**Student:** You claim that hydrogen slows polysilicon growth from silane and that a single formula covers every pressure. What goes into it?

**Lecturer:** A lattice of equivalent sites without lateral interactions. Silane adsorbs as a molecule on one site, and H₂ splits over two. Both adsorptions are in equilibrium with the gas. Adsorbed silane decomposes slowly, leaves one Si atom in the film, frees its site and releases its hydrogen as H₂. With $\theta_v$ the vacant fraction,

$$\theta_S=K_Sp_S\,\theta_v,\qquad \theta_H^2=K_Hp_H\,\theta_v^2,\qquad \theta_v+\theta_S+\theta_H=1 .$$

Here $p_S$ and $p_H$ are the partial pressures of SiH₄ and H₂ at the surface. Solving for $\theta_S$ and dividing the areal decomposition rate $k\theta_S$ by the atomic density $n_{\rm Si}$ of the film gives the growth rate

$$R=\frac{k}{n_{\rm Si}}\,\frac{K_Sp_S}{1+K_Sp_S+\sqrt{K_Hp_H}} .$$

The constant $k$ is the number of decompositions per area and time at full silane coverage.

## Counting the groups

**Student:** Dimensional analysis should have told us most of that. There are seven quantities: $R,k,n_{\rm Si},K_S,K_H,p_S,p_H$.

**Lecturer:** They involve three independent dimensions: length, time and pressure. Seven minus three leaves four groups:

$$\frac{Rn_{\rm Si}}{k},\qquad K_Sp_S,\qquad K_Hp_H,\qquad \frac{p_S}{p_H}.$$

**Student:** Your formula has no separate $p_S/p_H$.

**Lecturer:** The site balance removes it, because each pressure enters multiplied by its own adsorption constant. With $a=K_Sp_S$ and $b=\sqrt{K_Hp_H}$, what remains is

$$f=\frac{Rn_{\rm Si}}{k}=\theta_S=\frac{a}{1+a+b}.$$

So doubling $K_S$ does the same to $f$ as doubling $p_S$, and likewise for $K_H$ and $p_H$. The density enters as $R\propto 1/n_{\rm Si}$, with no crossover.

## Numbers for the setting

**Student:** Then give me numbers, or I can't tell which term matters.

**Lecturer:** Take 650 °C, a total pressure of 100 Pa and a silane mole fraction of 0.1 in hydrogen. The partial pressures are 10 Pa of silane and 90 Pa of H₂, taken as uniform up to the surface. The remaining constants are assumed parameters of a model film at this temperature:

- $K_S$ = 0.01 Pa⁻¹ (assumed)
- $K_H$ = 0.1 Pa⁻¹ (assumed)
- $k$ = 4 × 10¹⁶ cm⁻² s⁻¹ (assumed)
- $n_{\rm Si}$ = 5 × 10²² cm⁻³ (assumed)

They give $a$ = 0.100, $b$ = 3, a silane coverage of 0.0244 and a growth rate of 0.195 nm/s. The hydrogen coverage is 0.732. These are results of the model.

## Four limits from one expansion

**Student:** Now the limits. Do I need a new expansion for each?

**Lecturer:** One will do. Divide numerator and denominator by whichever part of the denominator dominates. Each time the law becomes

$$f=\frac{L}{1+t}=L(1-t)+\frac{L\,t^2}{1+t},$$

where $L$ is the limiting form and $-t$ its leading relative correction. The last two columns are evaluated at our setting, where the full law gives 0.0244.

| Regime | $L$ | $t$ | Value of $L$ | Value of $L(1-t)$ |
|---|---|---|---|---|
| small $K_Sp_S$ | $a/(1+b)$ | $a/(1+b)$ | 0.0250 | 0.0244 |
| large $K_Sp_S$ | $1$ | $(1+b)/a$ | 1 | −39 |
| small $K_Hp_H$ | $a/(1+a)$ | $b/(1+a)$ | 0.0909 | −0.157 |
| large $K_Hp_H$ | $a/b$ | $(1+a)/b$ | 0.0333 | 0.0211 |

**Student:** Two of your corrected coverages are negative. That is nonsense.

**Lecturer:** It is a diagnosis. In those rows $t>1$, so the setting lies on the other side of the crossover and the expansion has been used in the wrong regime. In the other two rows $t<1$, and the full law lies between $L(1-t)$ and $L$.

## Where the crossovers lie

**Student:** So a crossover is $t=1$?

**Lecturer:** Yes, where $f=L/2$. For silane at fixed hydrogen pressure, and for hydrogen at fixed silane pressure,

$$p_S^*=\frac{1+\sqrt{K_Hp_H}}{K_S},\qquad p_H^*=\frac{(1+K_Sp_S)^2}{K_H}.$$

Here $p_S^*$ is 400 Pa, more than the whole reactor pressure, so the rate is on the low-silane side. And $p_H^*$ is 12.1 Pa, less than the hydrogen present, so the rate is on the inhibited side.

At fixed pressures the same conditions place the crossovers in the adsorption constants at $K_S^*=(1+b)/p_S$ = 0.400 Pa⁻¹ and $K_H^*=(1+a)^2/p_H$ = 0.0134 Pa⁻¹.

**Student:** If half the rate is lost at $p_H^*$, a hundredth of it should be lost at about a fiftieth of that pressure.

**Lecturer:** That assumes a linear correction. The correction is $-\sqrt{K_Hp_H}/(1+K_Sp_S)$, whose slope in $p_H$ diverges at $p_H=0$. Losing a hundredth requires $1/(1+t)=99/100$, so $t=1/99$. Since $t\propto\sqrt{p_H}$, the pressure is $p_H^*/99^2$, here 0.00123 Pa. Small amounts of hydrogen cost more than a linear estimate suggests.

## Changing the total pressure

**Student:** Suppose I turn up the total pressure $P$ and leave the mixture alone. Silane wants order one, hydrogen wants order minus one half. So I get order one half?

**Lecturer:** In a window. For a fixed silane fraction $x$ between 0 and 1, put $\alpha=K_Sx$ and $\beta=\sqrt{K_H(1-x)}$. Then

$$f=\frac{\alpha P}{1+\alpha P+\beta\sqrt P},$$

$$f\simeq\alpha P\,(1-\beta\sqrt P)\ \ (P\to0),\qquad f\simeq1-\frac{\beta}{\alpha\sqrt P}\ \ (P\to\infty).$$

If $\beta^2\gg\alpha$, the hydrogen term dominates between $P_1=1/\beta^2$ and $P_2=\beta^2/\alpha^2$. There

$$f\simeq\frac{\alpha}{\beta}\sqrt P\left(1-\frac{1}{\beta\sqrt P}-\frac{\alpha\sqrt P}{\beta}\right).$$

The two corrections have their smallest sum, $2\sqrt\alpha/\beta$, at $P=1/\alpha$, the geometric mean of $P_1$ and $P_2$.

**Student:** And the order there is roughly one half?

**Lecturer:** It equals one half. Differentiating the full law gives

$$\frac{d\ln R}{d\ln P}=\frac{1+b/2}{1+a+b},$$

and $P=1/\alpha$ means $a=1$, which makes this $1/2$ for any $b$. In our model $P_1$ is 11.1 Pa, $1/\alpha$ is 1000 Pa and $P_2$ is 90000 Pa. At 100 Pa the order is 0.610.

The total pressure $P$ is varied here at a fixed silane fraction of 0.1 and $K_S$ = 0.01 Pa⁻¹, and the order $d\ln R/d\ln P$ is plotted for three values of $K_H$. All three curves fall from near 1 towards 0 and cross at exactly $1/2$ where $P=1/\alpha$. Only a large $K_H$ stretches that crossing into a broad window of order close to one half.

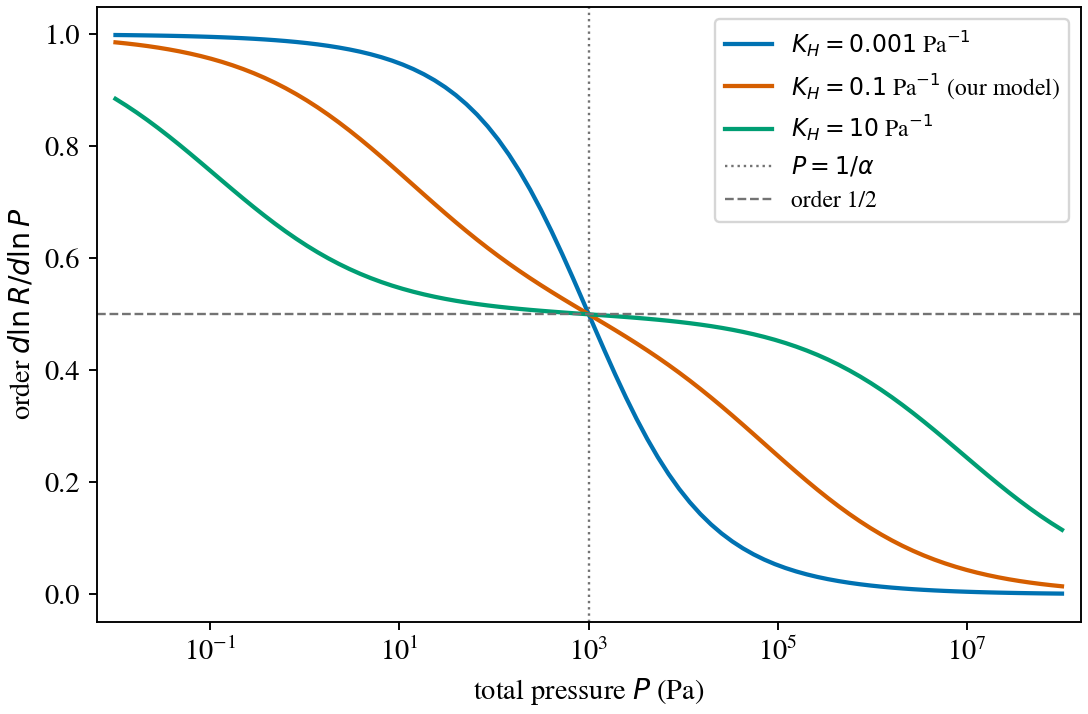

## Changing the mixture

**Student:** Now I fix $P$ and enrich the silane. The term $K_Sp_S$ in the denominator grows, so the rate must rise less than in proportion to $x$.

**Lecturer:** You have forgotten that hydrogen leaves as silane enters. Set $A=K_SP$ and $B=\sqrt{K_HP}$. For small $x$, $b=B\sqrt{1-x}\simeq B(1-x/2)$, and

$$f\simeq\frac{Ax}{1+B}\left[1+\frac{B/2-A}{1+B}\,x\right].$$

The correction is positive when $A<B/2$, that is, when

$$P<P_c=\frac{K_H}{4K_S^2}.$$

Here $P_c$ is 250 Pa, above our operating pressure. The initial rise is therefore faster than proportional.

**Student:** And from the pure-silane end?

**Lecturer:** For $x\to1$,

$$f\simeq\frac{A}{1+A}\left[1-\frac{B\sqrt{1-x}}{1+A}\right].$$

The square root returns: the first trace of hydrogen has the steepest effect.

## How slow is slow?

**Student:** You've left $k$ as a plain prefactor. Surely I can't grow arbitrarily fast by raising it.

**Lecturer:** No, because a large $k$ breaks the silane equilibrium. Keep hydrogen equilibrated, but balance silane kinetically. Let $s$ be the sticking probability on vacant sites, $m$ the silane mass and $k_d$ the areal desorption rate at full silane coverage. For an ideal gas at the surface temperature,

$$\frac{s\,p_S}{\sqrt{2\pi mk_BT}}\,\theta_v=(k_d+k)\,\theta_S .$$

Setting $k=0$ must recover the equilibrium, so $k_d=s/(K_S\sqrt{2\pi mk_BT})$. With $\varepsilon=k/k_d$, the site balance now gives

$$R=\frac{k}{n_{\rm Si}}\frac{a}{(1+\varepsilon)(1+b)+a}=\frac{k}{n_{\rm Si}}\frac{f}{1+u},\qquad u=\varepsilon\,\frac{1+b}{1+a+b}.$$

For small $k$ the leading relative correction to the equilibrium law is $-u$. For large $k$ the rate saturates at the supply limit,

$$R\simeq\frac{s\,p_S}{n_{\rm Si}\sqrt{2\pi mk_BT}\,(1+b)}\left(1-\frac1u\right).$$

The crossover $u=1$ lies at $k^*=k_d(1+a+b)/(1+b)$.

**Student:** And are we safely below it?

**Lecturer:** With an assumed $s$ of 0.01 and a silane mass of 32.12 amu, $k^*$ is 1.57 × 10¹⁸ cm⁻² s⁻¹. Finite decomposition speed lowers the growth rate by 2.49 percent, from 0.195 to 0.190 nm/s.

**Student:** Then your large-$K_S$ limit has a catch. Raising $K_S$ at fixed $s$ lowers $k_d$.

**Lecturer:** Correct. The limits in $K_S$ above belong to the equilibrium law, so $u$ must stay small while $K_S$ grows. The pressure limits carry no such catch: $\varepsilon$ contains neither pressure, and $u\le\varepsilon$. A small $\varepsilon$ therefore protects the equilibrium law at every $p_S$ and $p_H$ for which the stated premises hold.